## Appendix A. First-order Dirac–Coulomb Sturmians and a seven-function model of the 2s Stark effect

### A.1 The Sturmian problem

An electron moves in the field of a fixed point nucleus. We use $\hbar=c=m_e=1$, put $a=Z\alpha$ with $0<a<\sqrt3/2$, and fix an energy $|E|<1$. The spinor is $r^{-1}(P\,\Omega_\kappa,\ iQ\,\Omega_{-\kappa})$, with $\Omega_{-\kappa}=-\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa$ and $\kappa=-1,+1$ for $s_{1/2},p_{1/2}$. The radial Hamiltonian acting on $(P,Q)^T$ is

$$H_\kappa=\begin{pmatrix}1-a/r&-d/dr+\kappa/r\\ d/dr+\kappa/r&-1-a/r\end{pmatrix}.$$

The Sturmians $\Phi=(S,T)^T$ vanish at the origin and at infinity and solve

$$(H_\kappa-E)\,\Phi=\frac ar\begin{pmatrix}\mu-1&0\\0&\mu^{-1}-1\end{pmatrix}\Phi . \tag{A1}$$

The potential is thus multiplied by the eigenvalue $\mu$ on the large component and by $1/\mu$ on the small one. The exponent in $\Phi\sim r^\gamma$ at the origin contains the product of the two couplings, so $\gamma=\sqrt{\kappa^2-a^2}$ for every $\mu$.

Define

$$\lambda=\sqrt{1-E^2},\qquad \varepsilon=\sqrt{\frac{1-E}{1+E}},\qquad x=2\lambda r,\qquad [u,v]\equiv\begin{pmatrix}\varepsilon^{-1/2}(u+v)\\ \varepsilon^{1/2}(u-v)\end{pmatrix}.$$

With $\Phi=[u,v]$ and $D=x\,d/dx$, Eq. (A1) becomes

$$\left(D+\tfrac x2-\eta\right)v+(\kappa-N)u=0,\qquad \left(D-\tfrac x2+\eta\right)u+(\kappa+N)v=0, \tag{A2}$$

where $N+\eta=\mu a/\varepsilon$ and $N-\eta=a\varepsilon/\mu$, so that $N^2-\eta^2=a^2$.

### A.2 Reduction to two-level blocks

The Laguerre functions

$$\varphi_k=\sqrt{\frac{k!}{\Gamma(k+2\gamma+1)}}\;x^\gamma e^{-x/2}L_k^{(2\gamma)}(x),\qquad k=0,1,\dots,$$

are orthonormal and complete on $x>0$. With $\omega_k=\sqrt{k(k+2\gamma)}$ and $\varphi_{-1}=0$, the Laguerre recurrences give

$$\left(D+\tfrac x2\right)\varphi_k=(k+\gamma)\varphi_k-\omega_k\varphi_{k-1},\qquad \left(D-\tfrac x2\right)\varphi_{k-1}=\omega_k\varphi_k-(k+\gamma)\varphi_{k-1}.$$

Hence $u=A\varphi_{k-1}$, $v=B\varphi_k$ solves Eq. (A2) if $\eta=k+\gamma$ and

$$\begin{pmatrix}\kappa&-\omega_k\\-\omega_k&-\kappa\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=N\begin{pmatrix}A\\B\end{pmatrix}.$$

The eigenvalues obey $N^2=\kappa^2+\omega_k^2=\eta^2+a^2$, as required. For $k\ge1$ we label the two roots by $n=\pm k$. For $k=0$ the amplitude $A$ is absent, which leaves the single root $N=-\kappa$. For all integers $n$, with $k=|n|$,

$$\mu_n=\frac\varepsilon a\,(|n|+\gamma+N_n),\qquad N_{\pm k}=\pm\sqrt{k^2+2k\gamma+\kappa^2}\quad(k\ge1),\qquad N_0=-\kappa, \tag{A3}$$

$$\Phi_n=[A_n\varphi_{k-1},\,B_n\varphi_k],\qquad (A_n,B_n)=\frac{(\omega_k,\ \kappa-N_n)}{\sqrt{2N_n(N_n-\kappa)}}.$$

Since $|N_n|>k+\gamma$, the eigenvalue $\mu_n$ has the sign of $N_n$.

Each block is an orthogonal transformation of the pairs $(u,v)=(\varphi_{k-1},0)$ and $(0,\varphi_k)$. The Sturmians are therefore complete, and

$$\lambda\int_0^\infty\left(\varepsilon S_nS_m+\varepsilon^{-1}T_nT_m\right)dr=\delta_{nm}. \tag{A4}$$

They also obey

$$\int_0^\infty\frac ar\left(\mu_mS_nS_m-\mu_n^{-1}T_nT_m\right)dr=\delta_{nm}. \tag{A5}$$

For $n\ne m$, Eq. (A1) and the symmetry of $H_\kappa$ show that $(\mu_n-\mu_m)$ times this integral vanishes. The $\mu_n$ are distinct because $\mu$ fixes $\eta$ and $N$. For $n=m$ the integral is $\int[2\eta(u^2+v^2)+4Nuv]\,dx/x$. Inserting $\int\varphi_k^2\,dx/x=1/(2\gamma)$, $2AB=-\omega_k/N$ and, for $k\ge1$, $\int\varphi_{k-1}\varphi_k\,dx/x=k/(2\gamma\omega_k)$ gives $(\eta-k)/\gamma=1$.

### A.3 The Green function

Equation (A1) can be rearranged to

$$(H_\kappa-E)\begin{pmatrix}\mu_nS_n\\T_n\end{pmatrix}=(\mu_n-1)\,\lambda\begin{pmatrix}\varepsilon S_n\\T_n/\varepsilon\end{pmatrix}.$$

Let $\chi=\sum_nb_n\Phi_n$ be a square-integrable solution of $(H_\kappa-E)\chi=F=(F_1,F_2)^T$ that vanishes at the origin. Multiplying by $(\mu_nS_n,T_n)$, integrating by parts and using Eq. (A4) yields

$$(\mu_n-1)\,b_n=\mu_nI_n+J_n,\qquad I_n=\int_0^\infty S_nF_1\,dr,\quad J_n=\int_0^\infty T_nF_2\,dr. \tag{A6}$$

If no $\mu_n$ equals 1, the kernel of $(H_\kappa-E)^{-1}$ is therefore

$$G_\kappa(r,r')=\sum_{n=-\infty}^{\infty}\frac1{\mu_n-1}\begin{pmatrix}S_n(r)\\T_n(r)\end{pmatrix}\begin{pmatrix}\mu_nS_n(r')&T_n(r')\end{pmatrix}, \tag{A7}$$

and the series for $\chi$ converges in the mean. Poles occur at $\mu_n=1$, where Eq. (A1) is the Dirac equation.

### A.4 The seven-function model

The model is the $p_{1/2}$ channel of the Stark intermediate states of the $2s$ level. Both channels have $\gamma=\sqrt{1-a^2}$ and $N_1=\nu\equiv\sqrt{2+2\gamma}$. The condition $\mu_1=1$ gives the common energy of $2s$ and $2p_{1/2}$:

$$E=\nu/2,\qquad \lambda=a/\nu .$$

The radial scalar product is

$$\big\langle[u,v]\,\big|\,[u',v']\big\rangle=\lambda^{-2}\int_0^\infty\left\{uu'+vv'+E(uv'+vu')\right\}dx, \tag{A8}$$

so the normalised states $\psi_s$ and $\psi_p$ are $\lambda\Phi_1$ for $\kappa=-1$ and $\kappa=+1$. Their radial dipole element is $d=\langle\psi_p|r|\psi_s\rangle=3\nu^2\sqrt{\nu^2-1}/(4a)$.

A field $\mathcal E$ adds $e\mathcal Er\cos\theta$. Between $s_{1/2}$ and $p_{1/2}$ states of equal projection, the angular element has modulus $\langle\cos^2\theta\rangle=1/3$ for both components. The degenerate partner $\psi_p$ couples in first order. The remaining $\kappa=+1$ states, of both signs of energy, add $-(e\mathcal E)^2R/9$ to the $2s$ diagonal element of the second-order effective Hamiltonian, where

$$R=\langle F|\chi\rangle,\qquad (H_{+1}-E)\chi=F\equiv r\psi_s-d\,\psi_p .$$

The source is $F=C\,[\varphi_0p,\varphi_0q]$, with $C=\sqrt{(\nu-1)/(8\nu)}$ and

$$p=x-\tfrac32\nu(\nu+1),\qquad q=\frac{x^2}{\nu-1}-\left(\tfrac52\nu+1\right)x+\tfrac32\nu(\nu^2-1).$$

These polynomials are at most quadratic, so $\varphi_0(p+q)=\sum_j\sigma_j\varphi_j$ and $\varphi_0(p-q)=\sum_j\tau_j\varphi_j$ have three terms each. With $\rho=\sqrt{(\nu+1)/(\nu-1)}$,

$$(\sigma_0,\sigma_1,\sigma_2)=\left(-\tfrac12\nu(\nu+1),\ \tfrac12\rho\nu(\nu-5),\ \sqrt2\,\rho\nu\right),$$

$$(\tau_0,\tau_1,\tau_2)=\left(-\tfrac12(\nu+1)(\nu+4),\ \tfrac12\rho(4+\nu-\nu^2),\ -\sqrt2\,\rho\nu\right),$$

and all other $\sigma_j,\tau_j$ are zero. Orthonormality gives

$$I_n=\frac{C}{2\lambda\varepsilon}\left(A_n\sigma_{k-1}+B_n\sigma_k\right),\qquad J_n=\frac{C\varepsilon}{2\lambda}\left(A_n\tau_{k-1}-B_n\tau_k\right).$$

Both vanish for $|n|>3$, so $\chi$ lies in the span of the seven functions $\Phi_{-3},\dots,\Phi_3$.

Two of the seven do not contribute to $R$. For $n=1$, $F\perp\psi_p$ gives $I_1+J_1=0$; Eq. (A6) then leaves $b_1$ free, and $R$ is independent of it. For $n=-1$, the values $\mu_{-1}=-\varepsilon^2$ and $B_{-1}=\rho A_{-1}$ give $\mu_{-1}I_{-1}+J_{-1}=0$. Thus

$$R=\sum_{n=0,\pm2,\pm3}R_n,\qquad R_n=\frac{(\mu_nI_n+J_n)(I_n+J_n)}{\mu_n-1}. \tag{A9}$$

### A.5 Solution without Sturmians

Substituting $\chi=C\,[\varphi_0U,\varphi_0V]/(2\lambda^2)$ into the inhomogeneous equation gives

$$(D-1)V-(\nu-1)U=x(p+Eq),\qquad (D+\nu^2-1-x)U+(\nu+1)V=-x(Ep+q).$$

Matching powers of $x$ determines $\chi$ up to a multiple of $\psi_p$:

$$4(\nu-1)U=-3\nu(\nu+1)^2(\nu-2)\,x+(\nu^2+\nu+4)\,x^2,$$

$$4(\nu-1)V=3\nu(\nu-2)(\nu^3+\nu^2-\nu+1)\,x+(\nu-1)(8-\nu-4\nu^2)\,x^2+\nu x^3 .$$

Equation (A8) and the moments $\int\varphi_0^2x^j\,dx=\Gamma(\nu^2-1+j)/\Gamma(\nu^2-1)$ then yield

$$a^4R=\frac{\nu^5(\nu+1)}{64}\left(-2\nu^4-3\nu^3+27\nu^2+48\nu-28\right). \tag{A10}$$

In the nonrelativistic limit $\nu\to2$, and $a^4R$ tends to 180.

### A.6 Numbers for Sn$^{49+}$

For $Z=$ 50 we have $a=$ 0.36487, $\gamma=$ 0.93106, $\nu=$ 1.96523 and $\varepsilon=$ 0.09364. The point-nucleus binding energy of the $2s$ level is 8.884 keV. The seven $\kappa=+1$ Sturmians give the following values.

| $n$ | $N_n$ | $\mu_n$ | $a^2(\mu_nI_n+J_n)$ | $a^2(I_n+J_n)$ | $a^4R_n$ |
|---|---|---|---|---|---|
| −3 | -3.9480 | -0.00434 | -0.0370 | 2.7988 | 0.1031 |
| −2 | -2.9537 | -0.00581 | 0.0366 | 0.9711 | -0.0353 |
| −1 | -1.9652 | -0.00877 | 0 | -5.7260 | 0 |
| 0 | −1 | -0.01769 | 0.1225 | -2.6904 | 0.3238 |
| 1 | 1.9652 | 1 | 0 | 0 | excluded |
| 2 | 2.9537 | 1.51035 | -10.1508 | -6.7245 | 133.7502 |
| 3 | 3.9480 | 2.02219 | 7.3652 | 3.6260 | 26.1264 |

The Sturmian sum (A9) is $a^4R=$ 160.2683, and the independent result (A10) is 160.2683. The general expansion (A7), with its pole term projected out, thus reproduces the sum over the discrete and continuous intermediate states with five terms. Their coefficients are nonzero and the $\Phi_n$ are linearly independent, so none of the five can be dropped from $\chi$. This includes the three with $\mu_n<0$, which have no pole at any $|E|<1$ and supply 0.24% of $R$.

The three terms with $\mu_n<0$ fall off as $Z^2$ towards small nuclear charge, whereas those with $n=2$ and $n=3$ level off and together make up the nonrelativistic limit $a^4R=$ 180. The figure shows the magnitudes of the five terms $a^4R_n$ and the closed form (A10) against $Z$ on logarithmic axes, with $E$ at the $2s$ energy for each $Z$. Only the $n=-2$ term is negative, and the vertical line at $Z=$ 50 marks the values in the table.

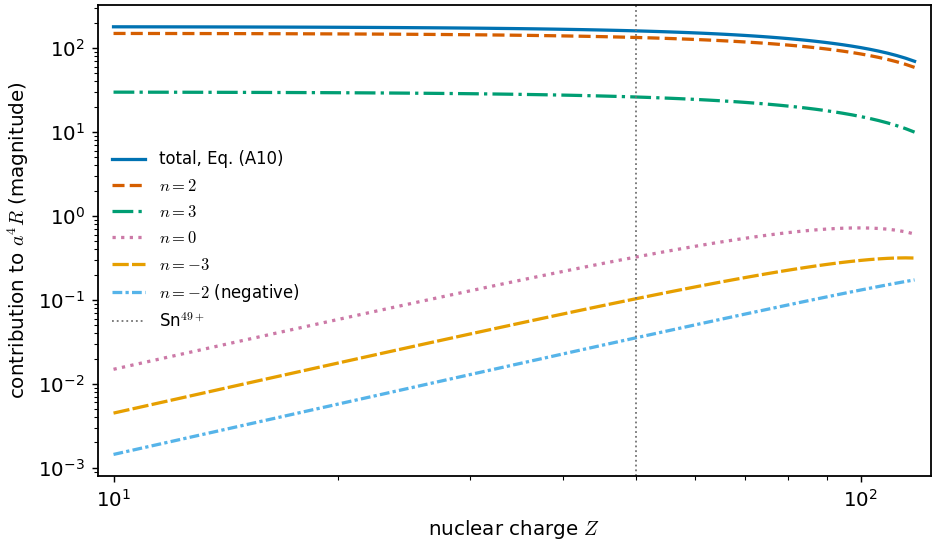

Writing the second-order element as $-\alpha_{1/2}\mathcal E^2/2$ defines the $p_{1/2}$ part of the polarizability. In atomic units $\alpha_{1/2}=2a^4R/(9Z^4)=$ 5.698 × 10⁻⁶, which is 0.8904 times its nonrelativistic limit.

The termination of the series rests on the source and the Sturmians sharing both $\lambda$ and $\gamma$. The $p_{3/2}$ channel ($\kappa=-2$) has the exponent $\sqrt{4-a^2}$, so its contribution follows from Eq. (A7) with $n$ running over all integers.